Dear colleague,

Your optically pumped NV diamond in its sapphire resonator has three competing times, and the oscillator's transient depends on their order. The model comes first, then a wrong treatment of it and the repair.

THE MODEL

The inverted pair of NV levels is represented by a classical magnetisation M with a single resonance frequency ω. It obeys Bloch's equations with transverse time T₂, and pumping drives Mz to −Mp with time T₁. The resonator is tuned to ω, its field lies along x, and all rates are small beside ω. I take γ > 0 and dM/dt = γ M×B; for the opposite sign of γ, reversing the y components of M and B restores this form.

With quality factor Q and filling factor η, the resonator field obeys

Bx″ + (ω/Q) Bx′ + ω² Bx = −μ₀η Mx″.

Write Mx + iMy = m e^(−iωt) and Bx = Re(2B₁ e^(−iωt)), and keep the co-rotating part of the field. The slow amplitudes then obey

m′ = −m/T₂ + iγMz B₁,
B₁′ = −κB₁ + iμ₀ηω m/4, with κ = ω/(2Q).

Here 1/κ is the amplitude ring time. Choose the common phase so that m = Mp u and B₁ = ib/γ with u and b real, and put Mz = Mp z. Then

(1) u′ = −u/T₂ − zb
(2) b′ = −κ(b − u/τr)
(3) z′ = −(z + 1)/T₁ + ub

with 1/τr = μ₀γηQMp/2.

For numbers I take a frequency ω/2π of 9 GHz and these assumed model parameters: Q = 30000, η = 0.01, Mp = 0.12 A/m, T₁ = 1 ms, T₂ = 500 ns and γ = 2μB/ħ. They give τr = 251 ns and 1/κ = 1060 ns. The results below belong to this model.

WRONG ATTEMPT: the growth rate and the ringing found here are false

Let the resonator follow the spins at every instant:

(W) b = u/τr.

Equations (1) and (3) become

u′ = −u/T₂ − zu/τr,
z′ = −(z + 1)/T₁ + u²/τr.

At z = −1 a small u grows at the rate

s = 1/τr − 1/T₂,

which is 1.98 × 10⁶ s⁻¹. Growth requires τr < T₂. The steady oscillation has

z₀ = −τr/T₂, u₀² = (τr/T₁)(1 − τr/T₂).

Set b₀ = u₀/τr, so that b₀² = (1/T₁)(1/τr − 1/T₂). Small amplitude disturbances proportional to e^(λt) obey

λ² + λ/T₁ + 2b₀² = 0.

The attempt therefore predicts ringing at 10.0 kHz, with an amplitude damping rate 1/(2T₁) of 500 s⁻¹.

THE SYMPTOM

Put the growing solution back into equation (2). Since b grows at rate s, b′ + κb equals (s + κ)b. The drive κu/τr, according to (W), equals κb. The two sides should agree, yet their ratio is 1 + s/κ = 3.10. The predicted growth is faster than the resonator's own response rate κ, so the solution contradicts the equation from which its field was taken.

THE FAULTY LINE

The fault is (W), used during a transient. It sets b′ = 0 in equation (2), although the ring time 1/κ is the longest of 1/κ, T₂ and τr here.

Slow ringing does not rescue it. For motion slow beside κ, equation (2) gives the disturbance of the field as

δb ≈ (δu − δu′/κ)/τr.

Insert this into equation (1), linearised about the steady state. The terms in δu cancel, because gain balances loss there, and what remains is

(1 + 1/(κT₂)) δu′ = −b₀ δz.

The lag thus adds 1/(κT₂) to the coefficient of δu′, however slow the ringing. Dropping it requires κT₂ ≫ 1, whereas here κT₂ = 0.471.

THE MENDED DERIVATION

Keep b as a variable of its own. At z = −1, small u and b proportional to e^(st) satisfy

(s + 1/T₂)(s + κ) = κ/τr.

The larger root is

s = ½{ −(κ + 1/T₂) + √[(κ − 1/T₂)² + 4κ/τr] }.

It is positive precisely when τr < T₂, which is the threshold condition

μ₀γηQMpT₂/2 > 1.

The threshold survives the slip because s = 0 there, so the field has no lag.

Both growth rates pass through zero at the same quality factor, Q = 1.51 × 10⁴, but above it the wrong rate climbs along a straight line while the mended one bends over, so the gap between them widens. The curves show s against Q, with ω/2π = 9 GHz, η = 0.01, Mp = 0.12 A/m and T₂ = 500 ns held fixed; both τr and κ change with Q.

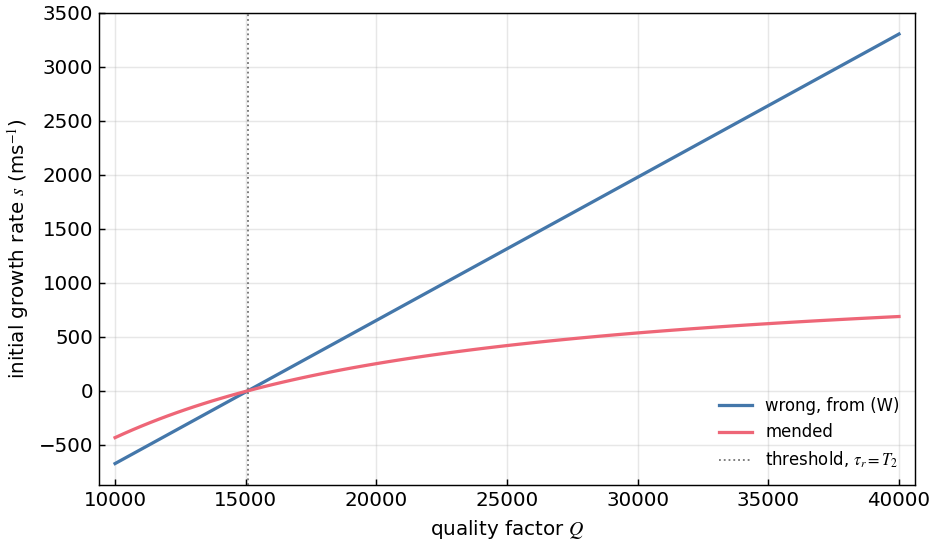

The steady oscillation survives for the same reason: b′ = 0 makes b₀ = u₀/τr a true consequence of equation (2). Equation (1) then clamps z, and equation (3) fixes u:

Mz = −Mp τr/T₂,
Mxy² = Mp² (τr/T₁)(1 − τr/T₂).

In the model these are Mz = −0.0603 A/m and Mxy = 0.00134 A/m.

For the approach to this state, linearise all three equations at fixed common phase. The determinant gives

λ(λ + 1/T₁)(λ + κ + 1/T₂) + b₀²(λ + 2κ) = 0.

As κ → ∞ with the other rates fixed, division by κ returns the quadratic of the wrong attempt.

Stability follows from the Routh–Hurwitz conditions. Above threshold all coefficients of the cubic are positive, and the remaining condition is

(1/T₁)(κ + 1/T₂)(κ + 1/T₂ + 1/T₁) + b₀²(1/T₂ + 1/T₁ − κ) > 0.

It holds here because κ < 1/T₂. Small amplitude disturbances therefore die out.

Whether they ring depends on the roots. For the parameters above, the cubic has one real root and a complex pair λ = −Γ ± iΩ, so the final approach is a relaxation oscillation. When |λ| is small beside κ, the cubic reduces to

λ² + λ/T₁ + 2κb₀²/(κ + 1/T₂) = 0,

and for weak damping

Ω ≈ b₀ √[2κ/(κ + 1/T₂)].

The lag thus lowers the ringing frequency by the factor √[κT₂/(1 + κT₂)], which is 0.566 here. For the numbers below I used the full cubic, since the damping also receives a correction from the terms dropped in this reduction.

THE SIZE OF THE ERROR

Initial growth rate:
wrong 1.98 × 10⁶ s⁻¹; mended 5.36 × 10⁵ s⁻¹.

Ringing frequency Ω/2π:
wrong 10.0 kHz; mended 5.67 kHz.

Amplitude damping rate Γ:
wrong 500 s⁻¹; mended 621 s⁻¹.

The slip overstates the growth rate by a factor of 3.69 and the ringing frequency by a factor of 1.77, and it understates the damping. The threshold and the steady amplitudes carry no error from it, so agreement in those two quantities cannot justify eliminating the resonator from the transient.